\section*{Third-order null of a ballasted HBT power cell}

\subsection*{Problem}

A model of an InGaP/GaAs heterojunction bipolar transistor (HBT) power cell consists of $N$ identical fingers in parallel. Each finger has an emitter ballast resistor $R_E$ to ground and a base ballast resistor $R_B$ to a common input node. Its collector current is
\begin{equation}
I_f=I_s\exp\!\left(\frac{V_{BE}}{V_n}\right),\qquad V_n=\frac{nk_B\Theta}{q},
\label{eq:law}
\end{equation}
and its base current is $I_f/\beta$. Here $V_{BE}$ is the voltage across the junction, $n$ the ideality factor, $\Theta$ the junction temperature and $q$ the elementary charge.

All device parameters are assumed, so the results are those of the model: $N=16$, $R_E=4\,\Omega$, $R_B=100\,\Omega$, $\beta=80$, $n=1.1$ and $\Theta=300$~K. The temperature and $\beta$ are held constant, the fingers store no charge, and $I_f$ is independent of the collector voltage. An ideal voltage source supplies both bias and signal to the input node, so the feedback is the same at every frequency, including zero. The total collector current without signal is called $I_Q$.

\begin{enumerate}
\item[(a)] Derive the closed-loop coefficients up to third order for an amplifier $y=a_1e+a_2e^2+a_3e^3$ with feedback $e=x-fy$.
\item[(b)] Find $f$ for the cell and the current $I_Q=I_0$ at which the cubic coefficient vanishes.
\item[(c)] Two tones, each of amplitude $A=5$~mV, drive the cell. Find the product at $2\omega_1-\omega_2$, relative to the linear output, at $I_0$, at a current 5\,\% above $I_0$, and at the operating current $I_1=200$~mA. Find the third-order intercept amplitude at $I_1$.
\item[(d)] Scale both ballast resistors by a common factor so that the null moves to $I_1$. Compare, before and after, the excess current of a finger whose turn-on voltage is lower than that of the others by $\delta=2$~mV.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Closed-loop coefficients.}
Write $y=b_1x+b_2x^2+b_3x^3+\cdots$ and define the loop gain $T=a_1f$, with $1+T\neq0$. The signal at the amplifier input is
\begin{equation}
e=(1-fb_1)x-fb_2x^2-fb_3x^3-\cdots .
\end{equation}
Inserting it into the open-loop polynomial and equating powers of $x$ gives
\begin{align}
b_1&=a_1(1-fb_1),\\
b_2&=-Tb_2+a_2(1-fb_1)^2,\\
b_3&=-Tb_3-2fa_2b_2(1-fb_1)+a_3(1-fb_1)^3 .
\end{align}
The first equation yields $1-fb_1=1/(1+T)$. Solving the three in turn,
\begin{equation}
b_1=\frac{a_1}{1+T},\qquad
b_2=\frac{a_2}{(1+T)^3},\qquad
b_3=\frac{a_3(1+T)-2fa_2^2}{(1+T)^5}.
\label{eq:closed}
\end{equation}
The term $-2fa_2^2$ comes from the cross term of $a_2e^2$: the second-order output is fed back and multiplies the first-order signal. For positive $a_1$, $a_3$ and $f$ it opposes the direct cubic term.

\paragraph{(b) The null of the cell.}
The emitter current of a finger is $(1+1/\beta)I_f$. With the total collector current $I_C=NI_f$, Kirchhoff's voltage law from the input node to ground reads
\begin{equation}
V_{\mathrm{in}}=V_{BE}+fI_C,\qquad
f=\frac1N\left[R_E\left(1+\frac1\beta\right)+\frac{R_B}{\beta}\right].
\label{eq:f}
\end{equation}
Let $x$, $e$ and $y$ be the departures of $V_{\mathrm{in}}$, $V_{BE}$ and $I_C$ from their quiescent values. Then $e=x-fy$, and Eq.~\eqref{eq:law} gives $y=I_Q[\exp(e/V_n)-1]$, whose Taylor coefficients are
\begin{equation}
a_1=g_m=\frac{I_Q}{V_n},\qquad a_2=\frac{I_Q}{2V_n^2},\qquad a_3=\frac{I_Q}{6V_n^3}.
\end{equation}
The loop gain is $T=g_mf=fI_Q/V_n$, and $2fa_2^2=TI_Q/(2V_n^3)=3Ta_3$. Equation~\eqref{eq:closed} becomes
\begin{equation}
b_1=\frac{I_Q}{V_n(1+T)},\qquad
b_3=\frac{I_Q}{6V_n^3}\,\frac{1-2T}{(1+T)^5}.
\label{eq:b3}
\end{equation}
The cubic coefficient is positive for $T<1/2$, negative for $T>1/2$, and vanishes at
\begin{equation}
g_mf=\frac12,\qquad I_0=\frac{V_n}{2f}.
\label{eq:null}
\end{equation}
For a single finger with $\beta\to\infty$ this is $g_mR_E=1/2$.

With the data, $V_n=28.4$~mV and
\begin{equation}
f=\frac{4.05\,\Omega+1.25\,\Omega}{16}=0.331\,\Omega,\qquad
I_0=\frac{28.4\ \mathrm{mV}}{2\times0.331\,\Omega}=42.9\ \mathrm{mA}.
\end{equation}
Each finger then carries 2.68~mA. Leaving out the base current would replace $f$ by $R_E/N$ and place the null at 56.9~mA, which is 32.5\,\% too high.

\paragraph{(c) Two-tone distortion.}
Where $b_3=0$, the product at $2\omega_1-\omega_2$ starts at fifth order, so $b_5$ is needed. Put $u=x/V_n$ and $z=fI_C/V_n$, so that $z=T$ at $u=0$ and $y=I_Q(z-T)/T$. Equations~\eqref{eq:law} and \eqref{eq:f} combine to
\begin{equation}
u=\ln\frac zT+z-T,\qquad\text{or}\qquad z=W\!\left(T\exp(T+u)\right),
\label{eq:W}
\end{equation}
where $W$ is the principal branch of the Lambert function, defined by $W\exp W$ being equal to its argument. Differentiating the first form gives $z'=dz/du=z/(1+z)$. Repeated application of $d/du=[z/(1+z)]\,d/dz$ gives
\begin{align}
z''&=\frac{z}{(1+z)^3}, & z'''&=\frac{z(1-2z)}{(1+z)^5},\\
z^{(4)}&=\frac{z(1-8z+6z^2)}{(1+z)^7}, & z^{(5)}&=\frac{zP(z)}{(1+z)^9},
\end{align}
with $P(z)=1-22z+58z^2-24z^3$. Since $b_k=I_Qz^{(k)}/(k!\,TV_n^k)$ at $z=T$, the third derivative reproduces Eq.~\eqref{eq:b3}, and the fifth gives
\begin{equation}
b_5=\frac{I_Q}{120V_n^5}\,\frac{P(T)}{(1+T)^9}.
\end{equation}

Take $x=A(\cos\theta_1+\cos\theta_2)$ with $\theta_k=\omega_kt$ and incommensurate frequencies. The output is even and periodic in each phase. Its term in $\cos2\theta_1\cos\theta_2$ divides equally between $2\omega_1+\omega_2$ and $2\omega_1-\omega_2$, so the amplitude at the latter frequency is
\begin{equation}
Y=\frac{2}{\pi^2}\int_0^\pi\!\!\int_0^\pi y\,\cos2\theta_1\cos\theta_2\,d\theta_1\,d\theta_2 .
\label{eq:Y}
\end{equation}
Even powers of $x$ contribute nothing, because the weight changes sign when both $\theta_k$ are replaced by $\pi-\theta_k$. In the cube, $3\cos^2\theta_1\cos\theta_2$ contributes $3/4$. In the fifth power, $5\cos^4\theta_1\cos\theta_2$ contributes $5/4$ and $10\cos^2\theta_1\cos^3\theta_2$ contributes $15/8$. Hence
\begin{equation}
Y=\frac34b_3A^3+\frac{25}{8}b_5A^5+O(A^7).
\end{equation}
Define the distortion ratio $D=|Y|/(b_1A)$ and the normalized drive $\varepsilon=A/V_n=0.176$. Through order $\varepsilon^4$,
\begin{equation}
D=\left|\frac{1-2T}{8(1+T)^4}\,\varepsilon^2+\frac{5P(T)}{192(1+T)^8}\,\varepsilon^4\right|.
\label{eq:D}
\end{equation}
At the null $P(1/2)=3/2$, and $D=(10/3^8)\,\varepsilon^4$: the product grows as $A^5$ there.

The table lists $20\log_{10}D$ from Eq.~\eqref{eq:D} and, in the last column, from numerical integration of Eq.~\eqref{eq:Y} with the untruncated characteristic \eqref{eq:W}.
\begin{center}
\begin{tabular}{lccccc}
\hline
Bias & $I_Q$ (mA) & $T$ & $b_1$ (A/V) & Series (dB) & Integral (dB)\\
\hline
$I_0$ & 42.9 & $1/2$ & 1.01 & $-116.7$ & $-116.8$\\
5\,\% above $I_0$ & 45.1 & 0.525 & 1.04 & $-89.4$ & $-89.4$\\
$I_1$ & 200 & 2.33 & 2.11 & $-78.8$ & $-78.8$\\
\hline
\end{tabular}
\end{center}
The two evaluations of $D$ agree within 2\,\% at each bias. At this input amplitude the ratio at the null lies 38.0~dB below that at $I_1$, while the transconductance $b_1$ is smaller by a factor of 2.10. The bias error of 5\,\% raises the ratio by 27.4~dB.

Compared with the ratios at $I_1$ and at 5\,\% above $I_0$, which grow nearly as $A^2$, the ratio at the null is lower but grows as $A^4$. The figure shows this by plotting Eq.~\eqref{eq:D} against the tone amplitude at the three biases, with $f=0.331\,\Omega$ and $V_n=28.4$~mV held fixed. The advantage of the null over $I_1$, 38.0~dB at the marked $A=5$~mV, shrinks by about 12~dB for each doubling of the amplitude.

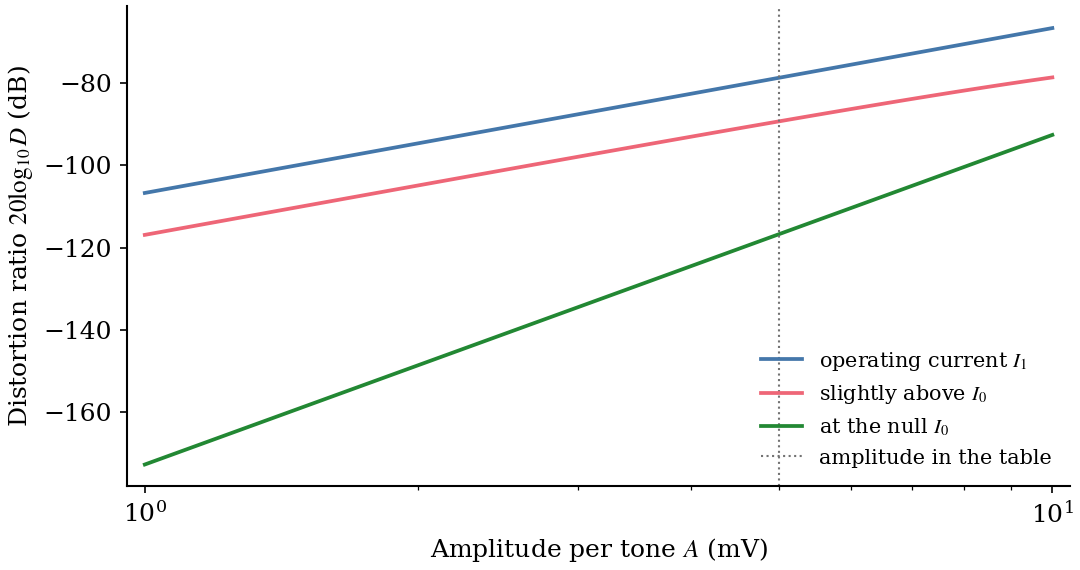

The intercept amplitude is defined by equating the extrapolated terms $b_1A$ and $\frac34|b_3|A^3$. For $T\neq1/2$,
\begin{equation}
A_{\mathrm{IP3}}=\sqrt{\frac{4b_1}{3|b_3|}}=V_n(1+T)^2\sqrt{\frac{8}{|1-2T|}},
\end{equation}
which is 466~mV per tone at $I_1$.

\paragraph{(d) Moving the null.}
By Eq.~\eqref{eq:f}, scaling both resistors by $s$ scales $f$ by $s$. Equation~\eqref{eq:null} then requires
\begin{equation}
s=\frac{V_n}{2fI_1}=\frac{I_0}{I_1}=0.215,\qquad
sR_E=0.858\,\Omega,\qquad sR_B=21.5\,\Omega ,
\end{equation}
with the bias voltage readjusted to keep $I_Q=I_1$.

The mismatched finger obeys $I_f=I_s\exp[(V_{BE}+\delta)/V_n]$. Because the source fixes the voltage of the input node, each finger satisfies its own loop equation, with feedback resistance $Nf$, nominal current $I_Q/N$ and therefore the same loop gain $T$. The offset $\delta$ enters that equation as an input $x=\delta$. To first order in $\delta$,
\begin{equation}
\frac{\Delta I_f}{I_f}=\frac{b_1\delta}{I_Q}=\frac{\delta}{V_n(1+T)}.
\end{equation}
The excess current is 2.11\,\% with the original resistors and 4.69\,\% with the scaled ones, against 7.03\,\% without ballast. Moving the null to $I_1$ thus increases the imbalance by a factor of 2.22. Since the null fixes $T=1/2$, a cell of this model biased at the null has $2/3$ of the first-order imbalance of an unballasted cell, whatever the number of fingers and however the ballast is divided between emitter and base.